Student: Here is the problem. Identical homogeneous spheres, a model of silica, are suspended in a model ethanol-toluene mixture. The mixture's refractive index n is set by its composition and lies near that of the spheres. I am to find their radius a and their index nₚ from scattered light. The readings were made for the exercise and rounded as data are, so the results belong to the model and not to real silica.

The vacuum wavelength is λ = 405 nm, the light is polarized perpendicular to the scattering plane, and θ is measured from the forward direction. In mixture 1, the intensity I per unit scattering volume, free of background and in arbitrary units, is:

θ (degrees)    I
20    891
30    754
40    621
50    468
70    233
90    88.7
110    27.0

A second run, with the same number of spheres per volume in three mixtures, gives the intensity J extrapolated to θ = 0, on a scale of its own:

mixture    n    J
1    1.4400    500
2    1.4700    394
3    1.4500    72.0

Each I and J has a relative standard error σ = 1%, and each n has a standard error σₙ = 0.0002. All errors are independent, and the angles and wavelength are taken as free of error. I don't see how arbitrary units can yield a length.

Lecturer: The length comes from the dependence on angle, so we need a model of that dependence. Let both media be nonmagnetic and nonabsorbing. Let the suspension be dilute, with single scattering and uncorrelated positions, so that the intensities of the particles add. Write k₀ = 2π/λ, k = nk₀ and m = nₚ/n. We make two further premises: the contrast is weak, |m − 1| ≪ 1, and so is the extra phase gained along a diameter, 2ka|m − 1| ≪ 1. Under them we replace the field inside a particle by the incident field. That is the Rayleigh-Gans-Debye approximation.

Student: Those conditions contain a and nₚ, the very things we don't know.

Lecturer: So we adopt them, solve, and then check that the solution satisfies them. With time factor exp(−iωt) and local incident field E, a volume element dV carries the excess dipole moment p = ε₀(nₚ² − n²)E dV. In our polarization the detector looks at right angles to p. At a far distance R the dipole then gives the field k²p exp(ikR)/(4πε₀n²R).

An element at position r has the phase factor exp(iq·r) relative to one at the origin, where the vector q is the incident wave vector minus the scattered one. Both have length k and they enclose the angle θ, so q = 2k sin(θ/2). Add the fields over the particle's volume V and take the squared modulus. The ratio of scattered to incident intensity is

[k⁴V²(m² − 1)²/(16π²R²)] P(q), with P(q) = |(1/V) ∫ exp(iq·r) dV|².  (1)

The function P is the form factor, and P(0) = 1.

Student: But Rayleigh's value for a small sphere is k⁴a⁶[(m² − 1)/(m² + 2)]²/R². You have lost the m² + 2.

Lecturer: Put V = 4πa³/3. My bracket is Rayleigh's value times [(m² + 2)/3]², which tends to 1 as m tends to 1. To leading order in m − 1, the intensity is therefore the Rayleigh value times P(q). Since k²(m² − 1) = k₀²(nₚ² − n²), we can write (1) for the suspension as

I = C (nₚ² − n²)² P(q),  (2)

where C is common to all readings of one run. The angular dependence will give a, and the dependence on n will give nₚ.

For a sphere, the average of exp(iq·r) over the directions of r is sin(qr)/(qr). Integrating this over shells of volume 4πr² dr, with u = qa, gives

P = [3(sin u − u cos u)/u³]².  (3)

Student: Then I would look for the first zero and read off the radius.

Lecturer: Locate it first. The function sin u − u cos u starts from zero and has derivative u sin u. It rises to π at u = π and then falls to −2π at u = 2π. Its first positive zero lies in that second interval, at the root of tan u = u, which is u₀ = 4.493. But your readings fall steadily and show no minimum, so you have no position of a zero to use.

Student: Then I'll use small angles. But why should I trust a result that presupposes a sphere?

Lecturer: At small q you can do without the shape. For any homogeneous particle, (1) is the double integral P = (1/V²) ∬ exp[iq·(r − r′)] dV dV′. Averaging over random orientations replaces the exponential by sin(qd)/(qd) = 1 − q²d²/6 + …, where d = |r − r′|. Put the origin at the centroid and define the radius of gyration by Rg² = (1/V) ∫ r² dV. The cross term in d² = r² + r′² − 2r·r′ integrates to zero, so the mean of d² is 2Rg². Hence

P = 1 − q²Rg²/3 + O(q⁴), and ln P = −q²Rg²/3 + O(q⁴).  (4)

This is the Guinier law. The shape enters when you convert Rg to a radius: for a sphere, Rg² = (3/a³) ∫ r⁴ dr, taken from 0 to a, which is 3a²/5.

Student: So I plot y = ln I against x = q², with k = 0.02234 nm⁻¹, and the slope is b = −Rg²/3. I'll take the first four readings. How do their errors reach the slope?

Lecturer: We work to first order in the errors. A relative error σ in I is an absolute error σ in y, so the points have equal weight. With angle brackets for the mean over the points used, least squares gives

b = Σ(xᵢ − ⟨x⟩)yᵢ / D, where D = Σ(xᵢ − ⟨x⟩)².  (5)

This is linear in the yᵢ. Independent variances add, so the variance of b is σ² Σ(xᵢ − ⟨x⟩)²/D² = σ²/D. Because Rg is proportional to √|b|, its relative error is σ/(2|b|√D).

Student: I get b = −2152 nm² with an error of 45 nm², so Rg = 80.3 ± 0.8 nm. The corresponding sphere radius, call it aG, is 103.7 ± 1.1 nm. The sum of squared residuals divided by σ² is χ² = 2.6, with two degrees of freedom. The line fits, so I'm done.

Lecturer: Your fourth point has qRg = 1.5, and (4) is an expansion for small qRg. A neglected term can shift the slope while leaving small residuals. Expand the amplitude in (3) as 1 − u²/10 + u⁴/280 − … and take twice its logarithm:

ln P = −u²/5 − u⁴/350 + O(u⁶).

Insert these two terms in (5). The fitted slope becomes −(a²/5)(1 + a²X/70), where X = Σ(xᵢ − ⟨x⟩)xᵢ²/D. To first order in the correction,

(aG − a)/a = a²X/140.  (6)

With aG in place of a on the right, this is 3.2%. Your statistical error is 1.0%, so the radius is too large by about three standard errors.

Student: Then I should have measured at smaller angles.

Lecturer: Multiply every q by a factor f smaller than 1, keeping σ fixed. Both X and √D are multiplied by f². The bias (6) shrinks as f², but the statistical error grows as 1/f². Since our particles are spheres by premise, we can avoid that trade by fitting (3) itself to all seven readings. Minimize

χ² = Σ[yᵢ − ln I₀ − ln P(qᵢa)]²/σ²,

where I₀ is the forward intensity. At each a, the best ln I₀ is the mean of yᵢ − ln P(qᵢa), which leaves a search in one variable. Search among the radii that put all seven readings before the first zero.

Student: The minimum is at a = 100.0 nm, with I₀ = 1001 and χ² = 3.9 for five degrees of freedom. But this fit is nonlinear, so I can't use (5) for its error.

Lecturer: You can after linearizing about the minimum. Small changes of the parameters change the model's yᵢ by δ(ln I₀) + sᵢ δa/a, where sᵢ is the value at uᵢ = qᵢa of

s = d(ln P)/d(ln u) = 2u² sin u/(sin u − u cos u) − 6.

That is a straight line again, with s in the role of x and δa/a in the role of the slope. Data errors δyᵢ therefore give

δa/a = Σ(sᵢ − ⟨s⟩) δyᵢ / S, where S = Σ(sᵢ − ⟨s⟩)²,  (7)

and the relative standard error of a is σ/√S. At the minimum we have:

θ (degrees)    u    fitted I    s
20    0.776    887    -0.25
30    1.157    762    -0.56
40    1.528    617    -1.00
50    1.888    471    -1.60
70    2.563    230    -3.33
90    3.160    89.3    -6.11
110    3.660    27.0    -10.95

So S = 91.4 and σ/√S = 0.10%, about a tenth of your Guinier error. The last reading, where s is most negative, supplies more than half of S. Your aG exceeds the new radius by 3.7%, which agrees with the estimate from (6) to within your statistical error.

Compare your Guinier line, which gave aG = 103.7 nm, with the sphere fit at a = 100.0 nm, both plotted against q² with the readings of mixture 1 on a logarithmic intensity scale. Over the first four readings you can hardly tell them apart, although their radii differ by 3.7%. Beyond those, the readings bend downward with the sphere's form factor, and at 110 degrees your line is too high by a factor of 2.1.

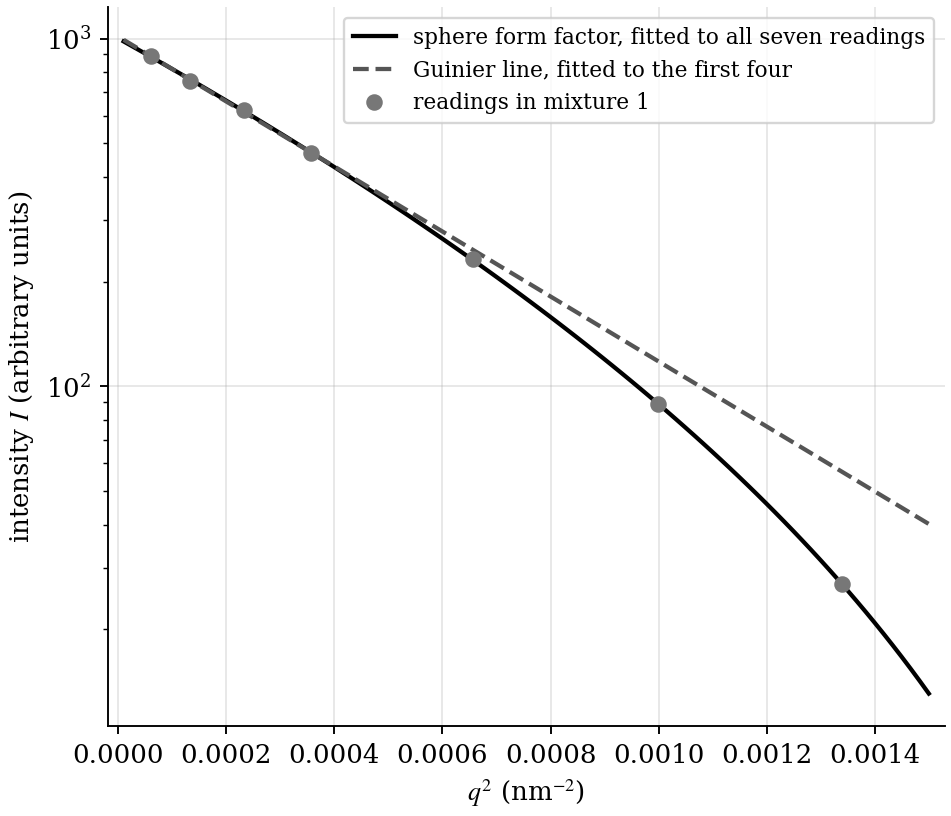

Student: I distrust a radius that is more precise than any single reading. What if the detector's calibration is off, or the solvent index?

Lecturer: A calibration factor adds the same δy to every point. It drops out of (7), because Σ(sᵢ − ⟨s⟩) = 0. That is also why arbitrary units suffice. The index does enter: the angular data fix the product ka, so an error in n₁ gives δa/a = −δn₁/n₁, with standard value 0.014%. Adding the two contributions in quadrature gives a = 100.01 ± 0.11 nm.

Student: Now for nₚ. Equation (2) contains the contrast squared, so it can't tell me whether the spheres' index is above or below the solvent's.

Lecturer: That is what the third mixture is for. At θ = 0 we have P = 1. Define ρ = √(J₂/J₁), so that C cancels and |nₚ² − n₂²| = ρ|nₚ² − n₁²|. The two choices of sign give

nₚ² = (n₂² + ρn₁²)/(1 + ρ)  or  nₚ² = (n₂² − ρn₁²)/(1 − ρ).  (8)

Each predicts the third reading through J₃ = J₁[(nₚ² − n₃²)/(nₚ² − n₁²)]².

Student: With ρ = 0.888, the first root is nₚ = 1.4560 and predicts J₃ = 70.3. The second is nₚ = 1.69 and predicts 464. The reading is 72.0, so I take the first. But surely errors of 1% in the intensities spoil the second decimal of the index.

Lecturer: The first root makes nₚ² a weighted mean of n₁² and n₂², and the intensities do no more than set the weights. Differentiating it gives

δnₚ = [ρn₁ δn₁ + n₂ δn₂]/[nₚ(1 + ρ)] − [ρ(n₂² − n₁²)/(2nₚ(1 + ρ)²)] δρ/ρ.  (9)

The intensity errors are thus multiplied by the small difference n₂² − n₁². Since δρ/ρ = (δJ₂/J₂ − δJ₁/J₁)/2, its standard value is σ/√2, and it contributes 0.00005 to the error of nₚ. The two solvent indices contribute σₙ√(ρ²n₁² + n₂²)/[nₚ(1 + ρ)] = 0.00014, which is the larger part. In quadrature, nₚ = 1.45597 ± 0.00015.

Student: You still owe me the check of the premises.

Lecturer: Among the three mixtures, both quantities are largest in mixture 1, where |m − 1| = 0.011 and 2ka|m − 1| = 0.050. Both are below a tenth, so the solution is consistent with the premises. The errors we quoted are those carried from the data with the model (2) and (3) held fixed.

Student: Does the model predict anything that we haven't fitted?

Lecturer: It predicts the zero you wanted. The largest u is 2ka, reached in backscattering, so a zero requires 2ka ≥ u₀ and then lies at sin(θ₀/2) = u₀/(2ka). In mixture 1, 2ka = 4.468 falls short of u₀. In mixture 2, 2ka = 4.562 exceeds it.

Differentiating the condition for the zero gives δθ₀ = −2 tan(θ₀/2) δ(ka)/(ka), with θ₀ in radians. The value of ka in mixture 2 is the fitted value in mixture 1 times n₂/n₁, so its relative variance is σ²/S + (σₙ/n₁)² + (σₙ/n₂)².

Student: Then the model's spheres have a diameter of 200.0 ± 0.2 nm and an index of 1.45597 ± 0.00015, and in mixture 2 their form factor vanishes at θ₀ = 160.2 ± 0.7 degrees.